# Leading irrelevant operators of the Kondo strong-coupling fixed point

## Result

The particle–hole symmetric strong-coupling fixed point of the one-channel spin-1/2 Kondo model has two leading irrelevant operators. On a Wilson chain with discretisation parameter $\Lambda$, whose site 0 is bound in a singlet with the impurity, they are

$$O_1=\sum_\sigma\left(f^\dagger_{1\sigma}f_{2\sigma}+f^\dagger_{2\sigma}f_{1\sigma}\right),\qquad O_2=(n_1-1)^2 .\tag{1}$$

Here $f_{n\sigma}$ annihilates an electron of spin $\sigma=\pm1$ on site $n$, and $n_1=n_{1\uparrow}+n_{1\downarrow}$ counts the electrons on site 1. In the rescaled Hamiltonian of iteration $N$ both operators decay as $\Lambda^{-N/2}$, which is in proportion to the temperature.

For the perturbation $\delta H=w_1O_1+w_2O_2$, the specific-heat coefficient, spin susceptibility and charge susceptibility per impurity are

$$\gamma_{\rm imp}=\frac{2\pi^2k_B^2}{3}\,a,\qquad \chi_{\rm imp}=\frac{(g\mu_B)^2}{2}\,(a+b),\qquad \chi_{c,\rm imp}=2(a-b),\tag{2}$$

where $a\propto w_1$ and $b\propto w_2$ are defined in Eq. (7). In the scaling limit $\chi_{c,\rm imp}=0$. Hence $a=b$, and the Wilson ratio is

$$R\equiv\frac{4\pi^2k_B^2}{3(g\mu_B)^2}\,\frac{\chi_{\rm imp}}{\gamma_{\rm imp}}=1+\frac ba=2 .\tag{3}$$

The attempt that precedes the proof below is **wrong**. It omits the rescaling factor $\Lambda^{(N-1)/2}$ when counting dimensions, and arrives at a decay as $\Lambda^{-N}$ and at $R=2/3$.

## Conventions and premises

The chain has sites $0$ to $N$ and the Hamiltonian

$$H=J\,\mathbf S_{\rm imp}\cdot\mathbf S_0+\sum_{n=0}^{N-1}\sum_\sigma t_n\left(f^\dagger_{n\sigma}f_{n+1,\sigma}+\text{h.c.}\right),\qquad t_n=D\Lambda^{-n/2}.\tag{4}$$

The exchange $J$ is positive, $\Lambda>1$, $\mathbf S_0$ is the spin on site 0, and the energy $D$ sets the band width. The rescaled Hamiltonian measures energies in units of the last hopping, $t_{N-1}=Ds_N$:

$$H_N=\frac{H}{Ds_N}=\Lambda^{(N-1)/2}\,\frac HD,\qquad s_N=\Lambda^{-(N-1)/2}.\tag{5}$$

Iteration $N$ is assigned the temperature $k_BT=Ds_N$, so that the Boltzmann factor is $e^{-H_N}$. We take $N$ odd and compare $N$ with $N+2$. A term is irrelevant if its effect on the low levels of $H_N$ decays with $N$, and marginal if that effect tends to a nonzero constant.

The results rest on four premises.

1. The flow ends at the strong-coupling fixed point. The impurity and site 0 form a singlet, and sites $1$ to $N$ form a free chain $H^*$ with the hoppings of Eq. (4).
2. The deviation from $H^*$ is a sum of local operators near site 1 that share the symmetries of $H$. These are charge conservation, spin rotation and the particle–hole transformation $f_{n\sigma}\to(-1)^n\sigma f^\dagger_{n,-\sigma}$. The coefficients are renormalised amplitudes and are used in first order.
3. The impurity and the band have the same $g$ factor. A field $B$ then couples to the conserved total spin and acts through the chemical potentials $\mu_\sigma=\mu+\sigma h$, with $h=g\mu_BB/2$ and $\sigma=+1$ for the spin favoured by the field.
4. The energies $k_BT$, $|h|$ and $|\mu|$ are small compared with the Kondo scale $k_BT_K$, and the scaling limit $D/k_BT_K\to\infty$ is taken. In this limit the impurity contributions to entropy, magnetic moment and particle number depend on the band through $T_K$ alone. Contributions of order $1/D$ to $a$ and $b$ are dropped.

With $\Omega$ the impurity part of the grand potential, the response functions at $B=\mu=0$ are

$$\frac{C_{\rm imp}}{T}=-\frac{\partial^2\Omega}{\partial T^2},\qquad \chi_{\rm imp}=-\frac{\partial^2\Omega}{\partial B^2},\qquad \chi_{c,\rm imp}=-\frac{\partial^2\Omega}{\partial\mu^2},$$

and $\gamma_{\rm imp}$ is the limit of $C_{\rm imp}/T$ as $T\to0$. Thermal averages are evaluated in the continuum limit $\Lambda\to1$, $N\to\infty$ at fixed $T$. Operators are normal-ordered with respect to the Fermi sea of $H^*$, which removes their constant parts.

Two auxiliary results enter both the attempt and the mended derivation, where they are proved. The first is that the low-lying modes contribute to the first two sites as

$$f_1\propto s_N^{1/2}\propto\Lambda^{-N/4},\qquad f_2\propto s_N^{3/2}\propto\Lambda^{-3N/4}.\tag{6}$$

The second is the average of the perturbation at the fixed point, to second order in $T$, $h$ and $\mu$:

$$\langle\delta H\rangle=-a\left[\mu^2+h^2+\frac{\pi^2}{3}(k_BT)^2\right]+b\,(\mu^2-h^2),\qquad a=-\frac{2\rho w_1}{t_1},\quad b=2\rho^2w_2 .\tag{7}$$

Here $\rho$ is the local density of states per spin on site 1 at the Fermi level.

## The wrong attempt

**Step 1.** By Eq. (6), $O_1$ contains one factor $f_1$ and one factor $f_2$, and scales as $s_N^{1/2}s_N^{3/2}=s_N^2$. The normal-ordered $O_2$ contains four factors $f_1$ and also scales as $s_N^2$.

**Step 2.** Make the coefficients dimensionless with $D$ and add the operators to the rescaled fixed-point Hamiltonian:

$$\delta H_N^{\rm W}=\frac{w_1O_1+w_2O_2}{D}\propto s_N^2=\Lambda^{-(N-1)}\qquad\text{(wrong)}.\tag{W1}$$

The label W marks the quantities of the attempt. Both perturbations appear to shrink by $\Lambda^{-2}$ from $N$ to $N+2$, and so to vanish as $T^2$.

**Step 3.** The Boltzmann factor is $e^{-H_N}$, so the first-order change of $\Omega/k_BT$ is the average of the added term:

$$\Omega^{\rm W}=\frac{k_BT}{D}\,\langle\delta H\rangle\qquad\text{(wrong)}.\tag{W2}$$

At $B=\mu=0$ this is proportional to $T^3$.

**Step 4.** Insert Eq. (7) and differentiate twice. Since $\partial_T^2T^3=6T$, whereas $\partial_T^2T^2=2$, the specific heat acquires a factor 3 that the susceptibilities lack:

$$\frac{C^{\rm W}_{\rm imp}}{T}=\frac{3k_BT}{D}\,\frac{2\pi^2k_B^2a}{3},\qquad \chi^{\rm W}_{\rm imp}=\frac{k_BT}{D}\,\frac{(g\mu_B)^2(a+b)}{2},\qquad \chi^{\rm W}_{c,\rm imp}=\frac{2k_BT}{D}\,(a-b).\tag{W3}$$

**Step 5.** A vanishing charge susceptibility requires $a=b$. The attempt thus concludes that $C_{\rm imp}\propto T^2$ and $\chi_{\rm imp}\propto T$, so that neither $\gamma_{\rm imp}$ nor $\chi_{\rm imp}$ survives at $T=0$. The ratio of Eq. (3), formed with $C_{\rm imp}/T$, becomes

$$R^{\rm W}=\frac{a+b}{3a}=\frac23\qquad\text{(wrong)}.\tag{W4}$$

## The symptom

**The attempt fails for free electrons.** Set $w_2=0$. The remaining perturbation changes the first hopping from $t_1$ to $t_1+w_1$, and the chain stays noninteracting.

Let a mode of energy $\varepsilon$ have real amplitudes $u_n$ on the sites. The eigenvalue equation on site 1 is $\varepsilon u_1=t_1u_2$, so the first-order level shift is

$$\delta\varepsilon=2w_1u_1u_2=\frac{2w_1}{t_1}\,\varepsilon\,u_1^2 .\tag{8}$$

The weights $u_1^2$ add up to $\rho$ per unit energy. The number of levels per spin below a small energy $\varepsilon$ therefore changes by $-2\rho w_1\varepsilon/t_1=a\varepsilon$, and the density of states at the Fermi level changes by $a$.

For free fermions an added density of states $a$ gives the Sommerfeld term $C=2\pi^2k_B^2aT/3$ and the Pauli term $\chi=(g\mu_B)^2a/2$, whose Wilson ratio is 1. For the same system, Eqs. (W3) and (W4) give a specific heat proportional to $T^2$ and a ratio of $1/3$.

**The levels approach the fixed point too slowly for the attempt.** Take a model chain with the assumed values $\Lambda$ = 2 and $w_1/D$ = −0.001, still with $w_2=0$. Let $\eta$ be the lowest positive one-particle level of $H^*/(Ds_N)$, and $\delta\eta$ its change when $w_1$ is switched on. Diagonalising the two hopping matrices gives the following values.

| $N$ | $\eta$ | $\delta\eta$ | $\delta\eta/s_N$ | $\delta\eta/s_N^2$ |
|---|---|---|---|---|
| 11 | 1.3164 | −5.78 × 10⁻⁵ | −0.00185 | −0.0592 |
| 13 | 1.3063 | −2.84 × 10⁻⁵ | −0.00182 | −0.116 |
| 15 | 1.3013 | −1.41 × 10⁻⁵ | −0.00180 | −0.231 |
| 17 | 1.2989 | −7.02 × 10⁻⁶ | −0.00180 | −0.460 |

Equation (W1) requires the last column to settle. Instead it grows, and the column before it settles. The ratio of the last two shifts is 0.498, to be compared with $\Lambda^{-1}$ = 0.500 and with the attempt's $\Lambda^{-2}$ = 0.250.

## The faulty line

The fault is in Eq. (W1). Step 1 correctly gives the size of the operators in the unscaled Hamiltonian, but Step 2 adds them to a Hamiltonian that has already been multiplied by $\Lambda^{(N-1)/2}$. Equation (5) applies that factor to every term of $H$, so the line must read

$$\delta H_N=\Lambda^{(N-1)/2}\,\frac{w_1O_1+w_2O_2}{D}\propto\frac{s_N^2}{s_N}=\Lambda^{-(N-1)/2}.\tag{9}$$

A level shift of order $s_N^2$ has to be compared with level spacings that are themselves of order $s_N$. The omission raises every decay exponent by one power of $s_N$, which is one power of $T$.

The line of Eq. (W1) falls twice as steeply as that of Eq. (9) when the level shift $|\delta\eta|$ is plotted on a logarithmic axis against $N$. Both lines are drawn through the first of the tabulated shifts, which belong to the chain with $\Lambda$ = 2, $w_1/D$ = −0.001 and $w_2=0$. The remaining shifts follow Eq. (9), and the last already lies a factor of 7.8 above the line of the attempt.

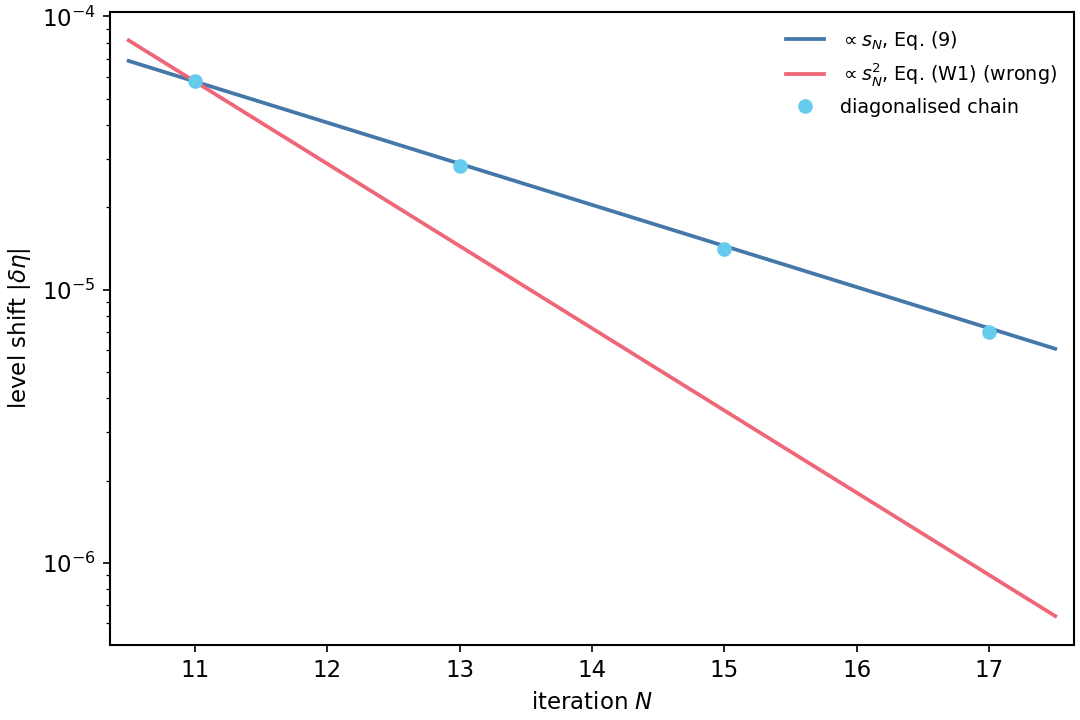

Because the omitted factor is common to all operators, their ranking is unaffected. The attempt still selects $O_1$ and $O_2$, and still obtains $a=b$, so neither of these results can reveal the error.

## The mended derivation

### Amplitudes on the first two sites

Expand $f_{n\sigma}=\sum_ku_{nk}c_{k\sigma}$ in the eigenmodes of $H^*$. The amplitudes of a mode of energy $\varepsilon$ obey

$$t_nu_{n+1}=\varepsilon u_n-t_{n-1}u_{n-1},\qquad u_0=0 .\tag{10}$$

For odd $N$ there is a mode with $\varepsilon=0$. It vanishes on even sites, and on odd sites it satisfies $u_{n+2}=-\Lambda^{1/2}u_n$. Normalisation fixes its weight on site 1:

$$z_N=\left[\sum_{j=0}^{(N-1)/2}\Lambda^j\right]^{-1}=\frac{(\Lambda-1)\,s_N}{\Lambda-s_N}.\tag{11}$$

For this mode $u_1\propto s_N^{1/2}$ at large $N$.

For any other low-lying mode write $\varepsilon=\eta Ds_N$, with $\eta$ bounded as $N$ grows, and set $u_n=\Lambda^{(n-1)/4}v_n$. Equation (10) becomes

$$v_{n+1}=-v_{n-1}+\Lambda^{-1/4}\,\frac{\varepsilon}{t_n}\,v_n .$$

Each step rotates the pair $(v_n,v_{n-1})$ by a right angle and adds a correction of relative size at most $|\varepsilon|/t_n=|\eta|\Lambda^{-(N-1-n)/2}$. These corrections sum to less than $|\eta|/(1-\Lambda^{-1/2})$, whatever $N$ is. The step has unit determinant, so the same bound holds for its inverse, and the length of the pair stays within $N$-independent factors of $|v_1|$.

The norm $\sum_nu_n^2$ is then of order $u_1^2\Lambda^{(N-1)/2}$, which gives $u_1\propto s_N^{1/2}$. On the second site,

$$u_2=\frac{\varepsilon}{t_1}\,u_1=\eta\,\Lambda^{1/2}s_N\,u_1\propto s_N^{3/2}.$$

This proves Eq. (6).

### Counting the operators

By Eq. (10), each $u_n$ is $u_1$ times a polynomial in $\varepsilon$. Every $f_n$ at fixed $n$ is therefore a finite combination of the fields

$$\psi_{m\sigma}=\sum_k\left(\frac{\varepsilon_k}{D}\right)^mu_{1k}\,c_{k\sigma}\propto s_N^{\,m+1/2},\qquad m=0,1,2,\dots$$

The first two are $\psi_0=f_1$ and $\psi_1=(t_1/D)f_2$. Operators on sites 3, 4 and beyond are thus covered by listing the products of the $\psi_m$.

A normal-ordered product of $p$ fields whose indices $m$ add up to $M$ scales as $s_N^\Delta$, with $\Delta=p/2+M$. With the rescaling factor included, its contribution to $H_N$ is

$$\delta H_N\propto s_N^{\,\Delta-1}=\Lambda^{-(\Delta-1)(N-1)/2}.\tag{12}$$

Charge conservation makes $p$ even, so $\Delta$ is a whole number. The lowest cases are these.

- **$\Delta=1$, with $p=2$ and $M=0$.** The spin-invariant operator is $n_1-1$. It is marginal, but it changes sign under the particle–hole transformation and is excluded.
- **$\Delta=2$, with $p=2$ and $M=1$.** The Hermitian spin-invariant operators are $O_1$ and $i\sum_\sigma(f^\dagger_{1\sigma}f_{2\sigma}-f^\dagger_{2\sigma}f_{1\sigma})$. The particle–hole transformation interchanges $\sum_\sigma f^\dagger_{1\sigma}f_{2\sigma}$ with its adjoint, so it keeps the first operator and excludes the second.
- **$\Delta=2$, with $p=4$ and $M=0$.** The Pauli principle leaves one product, which contains each of $f_{1\uparrow}$, $f_{1\downarrow}$ and their adjoints once. It is even under the transformation.

The product in the last case equals $O_2$ up to a factor and a constant, because

$$(n_1-1)^2=2\left(n_{1\uparrow}-\tfrac12\right)\left(n_{1\downarrow}-\tfrac12\right)+\tfrac12 .\tag{13}$$

The squared spin of site 1, $\mathbf S_1^2=\tfrac34(1-O_2)$, adds nothing new. All remaining operators have $\Delta\ge3$ and decay at least as fast as $s_N^2$. There are therefore two leading operators, and both shrink by $\Lambda^{-1}$ from $N$ to $N+2$.

### The exponents in the spectrum

For $O_1$, Eq. (8) gives $\delta\eta=2(w_1/t_1)\,\eta\,u_1^2\propto s_N$, which is the behaviour found in the table.

For $O_2$, consider the four ground states of $H^*$, which differ in the occupations $\nu_\sigma=0,1$ of the zero mode. The other levels come in pairs $\pm\varepsilon$ with equal weights on site 1, so that $\langle n_{1\sigma}\rangle-\tfrac12=z_N(\nu_\sigma-\tfrac12)$. By Eq. (13), the empty and doubly occupied states rise above the singly occupied ones by $w_2z_N^2$. In $H_N$ this splitting is

$$\frac{w_2z_N^2}{Ds_N}=\frac{w_2}{D}\left(\frac{\Lambda-1}{\Lambda-s_N}\right)^2s_N ,$$

again proportional to $s_N$ at large $N$.

A symmetry-breaking potential $V(n_1-1)$ would shift the rescaled zero mode by $Vz_N/(Ds_N)$ in first order. This tends to the constant $(V/D)(1-\Lambda^{-1})$, as Eq. (12) requires of a marginal operator. The rule of Eq. (W1) would misclassify it as irrelevant.

### Thermodynamics

With Eq. (9), the first-order grand potential is $\Omega=k_BT\langle\delta H_N\rangle=\langle\delta H\rangle$. The factor $k_BT/D$ of Eq. (W2) is gone.

In the continuum limit the hoppings near site 1 all equal $D$. The modes have amplitudes $\sqrt{2/\pi}\,\sin n\theta$ and energies $2D\cos\theta$, with $0<\theta<\pi$. The local density of states on site 1 is then the even function

$$\rho(\varepsilon)=\frac{1}{\pi D}\sqrt{1-\frac{\varepsilon^2}{4D^2}},\qquad \rho=\rho(0)=\frac1{\pi D}.$$

Let $n_F$ be the Fermi function. Using $u_2=\varepsilon u_1/t_1$ and the Sommerfeld expansion,

$$\langle O_1\rangle=\frac{2}{t_1}\sum_\sigma\int\rho(\varepsilon)\,\varepsilon\,n_F(\varepsilon-\mu_\sigma)\,d\varepsilon=\text{const}+\frac{2\rho}{t_1}\sum_\sigma\left[\frac{\mu_\sigma^2}{2}+\frac{\pi^2}{6}(k_BT)^2\right].$$

The sum over spins in the last expression equals $\mu^2+h^2+\pi^2(k_BT)^2/3$.

The two spin species are independent at the fixed point, and $\langle n_{1\sigma}\rangle-\tfrac12=\rho\mu_\sigma$ to first order. Equation (13) gives

$$\langle O_2\rangle=\tfrac12+2\rho^2(\mu+h)(\mu-h)=\tfrac12+2\rho^2(\mu^2-h^2).$$

Multiplying the two averages by $w_1$ and $w_2$ and dropping the constants proves Eq. (7). The second derivatives of $-\Omega=-\langle\delta H\rangle$ with respect to $T$, $B$ and $\mu$ are the three results of Eq. (2).

At $\mu=h=0$, particle–hole symmetry keeps $\langle n_{1\sigma}\rangle=\tfrac12$ at every temperature, which is why $w_2$ is absent from $\gamma_{\rm imp}$. A positive $w_2$ raises the spin susceptibility and lowers the charge susceptibility.

### The charge condition

Shift the chemical potential by an amount $\mu$ that is small compared with $k_BT_K$. Measured from the new Fermi level, the model has the same spin and the same exchange term, with a band displaced by $\mu$. The displacement has the relative size $\mu/D$ and vanishes in the scaling limit.

By premise 4 the impurity contribution to the particle number is then unchanged, so $\chi_{c,\rm imp}=0$. Equation (2) gives

$$a=b,\qquad\text{that is,}\qquad \frac{w_1}{t_1}=-\rho\,w_2 ,$$

and $R=1+b/a=2$, which proves Eq. (3).

One energy scale remains. We define $T_K$ by $\chi_{\rm imp}=(g\mu_B)^2/(4k_BT_K)$ at $T=0$, so that

$$a=b=\frac{1}{4k_BT_K},\qquad \gamma_{\rm imp}=\frac{\pi^2k_B}{6T_K}.\tag{14}$$

Then $w_2=\pi^2D^2/(8k_BT_K)$, and the strength of the perturbation in $H_N$ is $(w_2/D)s_N=\pi^2T/(8T_K)$. The expansion about the fixed point is an expansion in $T/T_K$.

## Size of the error

Take a model of a dilute Ce alloy, in which each Ce ion is represented by an independent spin 1/2 coupled to one channel. The assumed parameters are $T_K$ = 1 K, $g$ = 2 and $D$ = 1 eV, which give $k_BT_K/D$ = 8.62 × 10⁻⁵. All values below belong to this model.

Equations (2) and (14) give $N_A\gamma_{\rm imp}$ = 13.7 J/(mol K²) per mole of Ce. The susceptibility per Ce is $\chi_{\rm imp}$ = 0.672 $\mu_B$ per tesla. In SI molar form this is $\mu_0N_A\chi_{\rm imp}$ = 4.71 × 10⁻⁶ m³/mol.

The attempt multiplies the correct $\Omega$ by $T/T_*$, with $T_*=D/k_B$. Its results stand to the correct leading terms as

$$\frac{C^{\rm W}_{\rm imp}/T}{\gamma_{\rm imp}}=\frac{3T}{T_*},\qquad \frac{\chi^{\rm W}_{\rm imp}}{\chi_{\rm imp}}=\frac{T}{T_*},\qquad \frac{R^{\rm W}}{R}=\frac13 .\tag{15}$$

With the true coefficients $w_1$ and $w_2$, at $T$ = 0.01 K, the attempt yields a fraction 2.59 × 10⁻⁶ of the specific heat and a fraction 8.62 × 10⁻⁷ of the susceptibility.

The coefficients of the attempt can instead be readjusted so that $\Omega^{\rm W}$ coincides with Eq. (7) at $T=T_K$. This removes $D$ and sets $T_*=T_K$ in Eq. (15), but it leaves the wrong power of $T$:

| Calculation | $T$ (K) | $N_AC_{\rm imp}/T$ (J/(mol K²)) | $\chi_{\rm imp}$ ($\mu_B$ per tesla and Ce) | Wilson ratio |
|---|---|---|---|---|
| Correct leading term | $T\ll T_K$ | 13.7 | 0.672 | 2 |
| Readjusted attempt (wrong) | 0.05 | 2.05 | 0.0336 | 2/3 |
| Readjusted attempt (wrong) | 0.02 | 0.821 | 0.0134 | 2/3 |
| Readjusted attempt (wrong) | 0.01 | 0.410 | 0.00672 | 2/3 |

At 0.01 K the readjusted attempt is too small by a factor of 33.3 in the specific heat and by a factor of 100 in the susceptibility. Both factors grow as $1/T$ on further cooling. The Wilson ratio is too small by a factor of 3 for every choice of $T_*$.